# Siegert-state expansion and long-time decay of the flux correlation

**Problem.** Expand the thermal flux–flux correlation function in outgoing-wave (Siegert) states. Find its long-time decay for a symmetric barrier with the dividing surface at the centre. Verify the result for the parabolic barrier and evaluate it for one frequency and temperature.

## Premises and conventions

**P1. System.** A particle of mass $M$ moves on a line with $H=p^2/2M+V(x)$, where $V$ is real. The dividing surface is $x=s$, and $\beta=1/k_BT$. The flux operator and its correlation function are

$$F=\frac{p\,\delta(x-s)+\delta(x-s)\,p}{2M},\qquad C_{ff}(t)=\mathrm{Tr}\left[F\,U^\dagger F\,U\right],$$

with $U=e^{-iH\tau/\hbar}$ and $\tau=t-i\beta\hbar/2$. By the Miller–Schwartz–Tromp formula, the rate constant $k$ and the reactant partition function $Q_r$ obey $kQ_r=\int_0^\infty C_{ff}\,dt$. The kernel $K(x,x';\tau)=\langle x|U|x'\rangle$ is the analytic continuation of the real-time propagator. It is symmetric in $x$ and $x'$ because $H$ is real.

**P2. Pole expansion.** A Siegert state solves $H\psi_n=E_n\psi_n$ and is purely outgoing at both ends of the line. The outgoing condition at either end is taken to fix a solution up to a factor. The energies are

$$E_n=\varepsilon_n-\tfrac{i}{2}\Gamma_n,\qquad \Gamma_n>0 .$$

We assume that, for $t\ge t_0$ and for $x,x'$ near the surface,

$$K(x,x';\tau)=\sum_n\psi_n(x)\,\psi_n(x')\,f_n,\qquad f_n=e^{-iE_n\tau/\hbar},\tag{1}$$

with no additional continuum term. The series and its termwise first and mixed derivatives are assumed to converge absolutely, and uniformly near the surface. Equation (1) fixes the normalisation of $\psi_n$; neither factor is complex conjugated.

**P3. Symmetry.** $V(-x)=V(x)$ and $s=0$. Among the even states one has the smallest width, and likewise among the odd states. Every other width exceeds the smallest of its class by at least $\Delta>0$.

Steps 1 and 2 do not use P3. Step 5 proves the expansion and the width gap for the parabola.

## Step 1. Reduce the trace to the propagator at the surface

Define two bras by $\langle a|\chi\rangle=\chi(s)$ and $\langle b|\chi\rangle=\chi'(s)$. Then $\delta(x-s)=|a\rangle\langle a|$ and $\langle a|p=(\hbar/i)\langle b|$, so

$$F=\frac{\hbar}{2iM}\Big(|a\rangle\langle b|-|b\rangle\langle a|\Big).$$

The matrix elements of $U$ between these vectors, all taken at $x=x'=s$, are

$$K_0=\langle a|U|a\rangle=K,\qquad K_1=\langle b|U|a\rangle=\langle a|U|b\rangle=\partial_xK,\qquad K_2=\langle b|U|b\rangle=\partial_x\partial_{x'}K .$$

The two forms of $K_1$ agree because the kernel is symmetric. The elements of $U^\dagger$ are the complex conjugates. Multiplying out the two flux operators gives four terms and the prefactor $(\hbar/2iM)^2=-(\hbar/2M)^2$:

$$C_{ff}=\left(\frac{\hbar}{2M}\right)^2\left[K_0^*K_2+K_2^*K_0-2K_1^*K_1\right]=\frac{\hbar^2}{2M^2}\left[\mathrm{Re}(K_0^*K_2)-|K_1|^2\right].\tag{2}$$

## Step 2. Insert the Siegert expansion

With all wavefunctions evaluated at $s$, equation (1) gives

$$K_0=\sum_n\psi_n^2f_n,\qquad K_1=\sum_n\psi_n\psi_n'f_n,\qquad K_2=\sum_n\psi_n'^{\,2}f_n .$$

Absolute convergence allows these series to be multiplied term by term. Give the conjugated factor the index $m$. The coefficient of $f_nf_m^*$ in the first bracket of (2) is a perfect square:

$$(\psi_m^*\psi_n')^2+(\psi_m'^{\,*}\psi_n)^2-2\,\psi_m^*\psi_m'^{\,*}\psi_n\psi_n'=W_{mn}^2,\qquad W_{mn}=\psi_m^*\psi_n'-\psi_m'^{\,*}\psi_n .$$

Since $f_n=e^{-\beta E_n/2}e^{-iE_nt/\hbar}$, the correlation function is

$$\boxed{C_{ff}(t)=\left(\frac{\hbar}{2M}\right)^2\sum_{n,m}W_{mn}^2\;e^{-\beta(E_n+E_m^*)/2}\;e^{-i(E_n-E_m^*)t/\hbar}}\tag{3}$$

The time factor separates into an oscillation and a decay:

$$e^{-i(E_n-E_m^*)t/\hbar}=e^{-i(\varepsilon_n-\varepsilon_m)t/\hbar}\,e^{-(\Gamma_n+\Gamma_m)t/2\hbar}.$$

Because $W_{nm}=-W_{mn}^*$, the terms $(n,m)$ and $(m,n)$ are complex conjugates, and the sum is real.

For a diagonal term, $W_{nn}=2iMJ_n/\hbar$, where $J_n=(\hbar/M)\,\mathrm{Im}(\psi_n^*\psi_n')$ is the current of state $n$ through the surface. That term therefore equals

$$-J_n^2\,e^{-\beta\varepsilon_n}\,e^{-\Gamma_nt/\hbar}.\tag{4}$$

## Step 3. Apply parity

For even $V$, the function $\psi_n(-x)$ solves the same equation as $\psi_n(x)$ and is also outgoing at both ends. By P2 it is a multiple of $\psi_n(x)$. Reflecting twice shows that the multiple is $\pm1$, so each state is even or odd.

At $s=0$ an even state has $\psi_n'=0$ and an odd state has $\psi_n=0$. Each product in $W_{mn}$ contains one value and one derivative. Hence

$$W_{mn}=0\quad\text{for equal parities},\qquad W_{mn}=\psi_m^*(0)\,\psi_n'(0)\quad\text{for } m \text{ even},\ n \text{ odd}.$$

Parity removes every pair of equal parity, including all terms with $n=m$. Combining each remaining term with its conjugate gives

$$C_{ff}(t)=\frac{\hbar^2}{2M^2}\,\mathrm{Re}\sum_{m\ \mathrm{even}}\ \sum_{n\ \mathrm{odd}}\left[\psi_m^*(0)\,\psi_n'(0)\right]^2f_nf_m^* .\tag{5}$$

## Step 4. Extract the long-time term

Label the narrowest even state 0 and the narrowest odd state 1. Their pair has the smallest sum of widths in (5). Every other pair has a sum of at least $\Gamma_0+\Gamma_1+\Delta$. Since (5) converges absolutely at $t_0$, the other terms together are bounded at later times by a constant times $e^{-(\Gamma_0+\Gamma_1+\Delta)t/2\hbar}$. Thus

$$\boxed{C_{ff}(t)=e^{-(\Gamma_0+\Gamma_1)t/2\hbar}\left\{\mathrm{Re}\left[A\,e^{-i(\varepsilon_1-\varepsilon_0)t/\hbar}\right]+O\!\left(e^{-\Delta t/2\hbar}\right)\right\}}\tag{6}$$

with

$$A=\frac{\hbar^2}{2M^2}\left[\psi_0^*(0)\,\psi_1'(0)\right]^2e^{-\beta(E_1+E_0^*)/2}.$$

A nonzero solution of a second-order linear equation cannot vanish together with its derivative. Therefore $\psi_0(0)\ne0$ and $\psi_1'(0)\ne0$, which gives $A\neq0$.

If $\varepsilon_1\ne\varepsilon_0$, the tail oscillates inside the envelope $e^{-(\Gamma_0+\Gamma_1)t/2\hbar}$. If $\varepsilon_1=\varepsilon_0$ and $\mathrm{Re}\,A\ne0$, the tail is a pure exponential. In both cases the temperature enters the leading term through $A$, and the decay rate is independent of it.

## Step 5. Siegert states of the parabolic barrier

Let $V=V_0-\tfrac12M\omega^2x^2$ with $\omega>0$. Define $u=\beta\hbar\omega/2$, so that $\omega\tau=\omega t-iu$, and require $0<u<\pi$. Put

$$y=\lambda x,\qquad \lambda=e^{-i\pi/4}\sqrt{M\omega/\hbar}.$$

Since $\lambda^2=-iM\omega/\hbar$, the Hamiltonian becomes

$$H=V_0-\frac{i\hbar\omega}{2}\left(-\partial_y^2+y^2\right).$$

The Hermite functions are eigenfunctions of the bracket with eigenvalues $2n+1$. This gives

$$\psi_n(x)=\left(\frac{\lambda}{\sqrt\pi\,2^nn!}\right)^{1/2}H_n(\lambda x)\,e^{iM\omega x^2/2\hbar},\qquad E_n=V_0-i\hbar\omega\left(n+\tfrac12\right).\tag{7}$$

At large $|x|$ the phase corresponds to the local momentum $M\omega x$, which points away from the barrier on both sides. The states are therefore outgoing. They have parity $(-1)^n$, with $\varepsilon_n=V_0$ and $\Gamma_n=(2n+1)\hbar\omega$, so P3 holds with $\Delta=4\hbar\omega$.

To prove (1), use Mehler's formula, valid for complex $y,y'$ and $|z|<1$:

$$\sum_{n=0}^\infty\frac{H_n(y)H_n(y')}{2^nn!}\,z^n\,e^{-(y^2+y'^2)/2}=\frac{1}{\sqrt{1-z^2}}\exp\frac{4yy'z-(1+z^2)(y^2+y'^2)}{2(1-z^2)} .$$

Choose $z=e^{-\omega\tau}$, for which $|z|=e^{-\omega t}<1$ at every $t>0$. Then $f_n=e^{-iV_0\tau/\hbar}z^{n+1/2}$, while $2z/(1-z^2)=1/\sinh\omega\tau$ and $(1+z^2)/(1-z^2)=\coth\omega\tau$. The sum in (1) becomes

$$K=\sqrt{\frac{M\omega}{2\pi i\hbar\sinh\omega\tau}}\;\exp\left\{\frac{iM\omega\left[(x^2+x'^2)\cosh\omega\tau-2xx'\right]}{2\hbar\sinh\omega\tau}-\frac{iV_0\tau}{\hbar}\right\}.\tag{8}$$

This is the harmonic-oscillator propagator at frequency $i\omega$, which is the propagator of the barrier. The quantity

$$i\sinh\omega\tau=\cosh\omega t\,\sin u+i\sinh\omega t\,\cos u\tag{9}$$

has a positive real part for $0<u<\pi$. The continuation from real time thus meets no singularity, and the principal square root applies. Mehler's series and its derivatives are power series in $z$ that converge absolutely for $|z|<1$, uniformly for bounded $y,y'$. The expansion in P2 therefore holds for any $t_0>0$.

## Step 6. Decay for the parabola

Write $c_j=4^{-j}\binom{2j}{j}$. The values $H_{2j}(0)=(-1)^j(2j)!/j!$ and the relation $H_n'=2nH_{n-1}$ give

$$\psi_{2j}(0)^2=\frac{\lambda}{\sqrt\pi}\,c_j,\qquad \psi_{2l+1}'(0)^2=\frac{2\lambda^3}{\sqrt\pi}\,(2l+1)\,c_l .$$

The other factors needed in (5) are

$$\lambda^*\lambda^3=-i\left(\frac{M\omega}{\hbar}\right)^2,\qquad f_{2l+1}f_{2j}^*=e^{-\beta V_0}\,e^{i(2l-2j+1)u}\,e^{-2(j+l+1)\omega t}.$$

Define $q=e^{-2\omega t}$ and the dimensionless function $g$ by $C_{ff}=(\omega^2/\pi)\,e^{-\beta V_0}g$. Using $\mathrm{Re}(-ie^{i\theta})=\sin\theta$,

$$g=\sum_{j,l\ge0}(2l+1)\,c_jc_l\,\sin[(2l-2j+1)u]\;q^{\,j+l+1}.\tag{10}$$

The pair $j=l=0$ contributes $q\sin u$. The two pairs with $j+l=1$ contribute $\tfrac12(3\sin3u-\sin u)\,q^2$. Therefore

$$g=q\sin u\left[1+(1+3\cos2u)\,q+O(q^2)\right].\tag{11}$$

As $\sin u>0$, the leading coefficient does not vanish, and

$$\boxed{C_{ff}(t)\sim\frac{\omega^2\sin u}{\pi}\,e^{-\beta V_0}\,e^{-2\omega t}\qquad(t\to\infty)}\tag{12}$$

This is (6) with $\varepsilon_1=\varepsilon_0$ and $(\Gamma_0+\Gamma_1)/2\hbar=(\hbar\omega+3\hbar\omega)/2\hbar=2\omega$.

## Step 7. Check against the closed form

At $x=x'=0$, equation (8) gives $K_1=0$ and

$$K_2=\frac{M\omega}{i\hbar\sinh\omega\tau}\,K_0,\qquad |K_0|^2=\frac{M\omega\,e^{-\beta V_0}}{2\pi\hbar\,|\sinh\omega\tau|}.$$

By (9), $|\sinh\omega\tau|^2=\sinh^2\omega t+\sin^2u$. Substitution in (2) yields

$$g=\frac{\sin u\,\cosh\omega t}{4\left(\sinh^2\omega t+\sin^2u\right)^{3/2}}=\frac{q\,(1+q)\sin u}{\left(1-2q\cos2u+q^2\right)^{3/2}}.\tag{13}$$

Expanding the last form in $q$ reproduces (11). With $w=\sinh\omega t$ and $\int_0^\infty(w^2+\sin^2u)^{-3/2}dw=1/\sin^2u$, the rate follows:

$$kQ_r=\frac{\omega\,e^{-\beta V_0}}{4\pi\sin u}=\frac{k_BT}{h}\,\frac{u}{\sin u}\,e^{-\beta V_0}.\tag{14}$$

## Step 8. The role of the premises

**Central surface.** For $s\neq0$, equation (7) gives $J_0=\omega s\sqrt{M\omega/\pi\hbar}$. The diagonal term (4) with $n=0$ then survives and is the slowest term of (3):

$$C_{ff}(t)\sim-\frac{\omega^2}{\pi}\,\frac{M\omega s^2}{\hbar}\,e^{-\beta V_0}\,e^{-\omega t}.$$

Displacing the surface makes the tail negative and halves its decay rate.

**Pole expansion.** As $\omega\to0$ at fixed $t$, equation (8) becomes the propagator for a flat potential, and (13) gives

$$C_{ff}(t)=\frac{\beta\hbar\,e^{-\beta V_0}}{8\pi\left(t^2+\beta^2\hbar^2/4\right)^{3/2}}.$$

This falls as $t^{-3}$ although the potential is even. Symmetry without P2 therefore does not imply exponential decay.

## Numerical illustration

Take a model parabolic barrier with imaginary wavenumber $i\tilde\nu$, where $\tilde\nu$ = 1500 cm⁻¹, at $T$ = 700 K and with $s=0$. Then $\omega=2\pi c\tilde\nu$ = 2.83 × 10¹⁴ s⁻¹ and $u$ = 1.542. The condition $u<\pi$ is equivalent to $T>\hbar\omega/2\pi k_B$ = 343 K, and it is met.

The two smallest widths are $\Gamma_0$ = 186 meV and $\Gamma_1$ = 558 meV. In (11), $\sin u$ = 0.9996 and $1+3\cos2u$ = −1.995. Neither $M$ nor $V_0$ enters $g$.

| $t$ (fs) | $g$ from (13) | Leading term $q\sin u$ | Two terms of (11) | Leading term divided by $g$ |
|---|---|---|---|---|
| 3 | 0.1311 | 0.1835 | 0.1163 | 1.400 |
| 6 | 0.03152 | 0.03367 | 0.03141 | 1.068 |
| 9 | 0.006105 | 0.006181 | 0.006105 | 1.012 |
| 12 | 0.001132 | 0.001134 | 0.001132 | 1.002 |

The ratio approaches 1 from above because the first correction in (11) is negative. At 12 fs the pair of states 0 and 1 gives the correlation function to better than one per cent.

The leading term $q\sin u$ of Step 6 is plotted against time together with the closed form (13), for $\tilde\nu$ = 1500 cm⁻¹ and $s=0$, at $T$ = 700 K and, for comparison, at 400 K. The closed form approaches the leading term from below at the higher temperature and from above at the lower one, where $1+3\cos2u$ is positive. On the logarithmic scale the tails are parallel straight lines: the temperature changes their amplitude but not the decay rate $2\omega$.

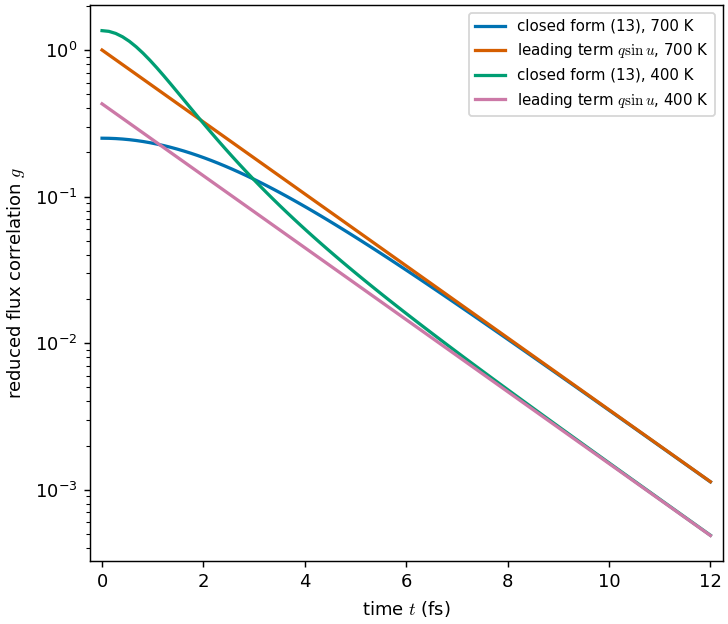

By (14), the rate is $u/\sin u$ = 1.54 times the classical transition-state value $(k_BT/hQ_r)\,e^{-\beta V_0}$. The correlation function decays at long times with the time constant

$2\hbar/(\Gamma_0+\Gamma_1)=1/(2\omega)$ = **1.77 fs**.